# One mixing parameter or many?

A self-consistent calculation corrects its electron density by adding $\alpha$ times the residual, the output density minus the input density. Near the solution, each step multiplies a density wave's residual by $1-\alpha\lambda$. Here the system is a uniform electron gas in Hartree theory, in cells of length $L$. The softest wave has $\lambda_{\min}\approx1$; the longest wave has the largest value, $\lambda_{\max}$. In panel (b), $\kappa=\lambda_{\max}/\lambda_{\min}$.

The Barzilai-Borwein method chooses each $\alpha$ after the first. The run marked by the green bar starts at the bar's left end, set by hand from the known spectrum to erase one wave exactly, and later reaches the right end.

For $L=100$ bohr:

1. Find $\lambda_{\max}$ from panel (a).
2. By what factor does a step at each end of the bar multiply the softest and the longest wave? Which wave does the first step erase, and how does this help later?
3. How many steps at the best fixed $\alpha$ reduce the softest wave as much as one step at the right end?

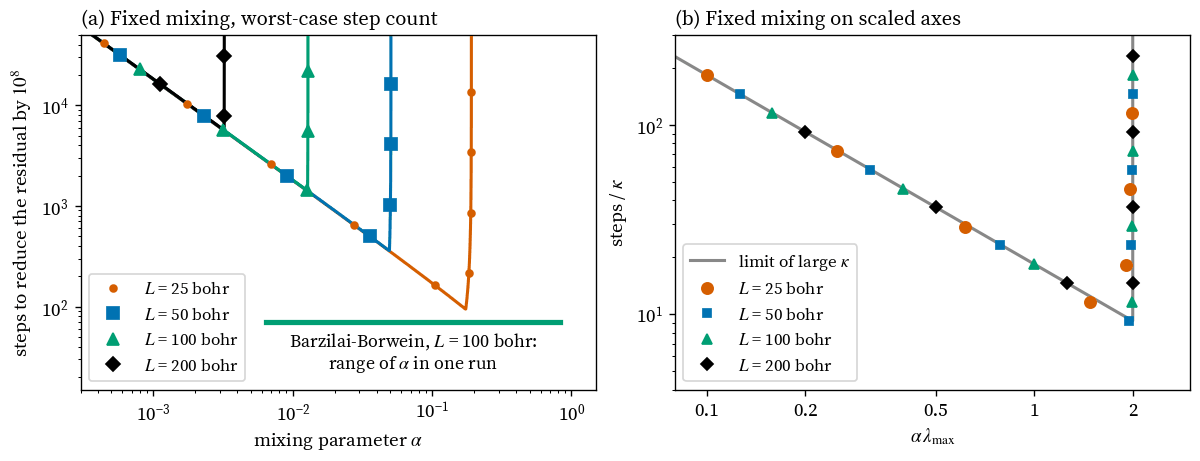

## Solution

**1.** Fixed mixing stops converging when $1-\alpha\lambda_{\max}=-1$, so the vertical branch stands at $\alpha=2/\lambda_{\max}$. Panel (b) shows this limit at 2 for every cell. The green branch is at $\alpha\approx0.013$, giving $\lambda_{\max}\approx2/0.013\approx154$.

**2.** The bar runs from about 0.0065 to 0.8.

| $\alpha$ | softest wave | longest wave |
|---|---|---|
| 0.0065 | 0.99 | ≈ 0 |
| 0.8 | 0.2 | −122 |

The left end is half the limiting $\alpha$, or $1/\lambda_{\max}$, so the first step erases the longest wave. Each step only multiplies, so the factor −122 then has nothing to amplify. Other stiff waves can still grow, but the method sets $1/\alpha$ to an average of $\lambda$, weighted by the previous squared residual. A wave that has grown therefore calls for a smaller $\alpha$, which shrinks it again.

**3.** The green minimum lies near 1400 steps for a reduction by $10^8$. A reduction by 5 needs

$$1400\times\frac{\log_{10}5}{8}\approx120\ \text{steps}.$$

A fixed $\alpha$ must stay small for the longest wave's sake at every step; a varying one can treat the waves in turn.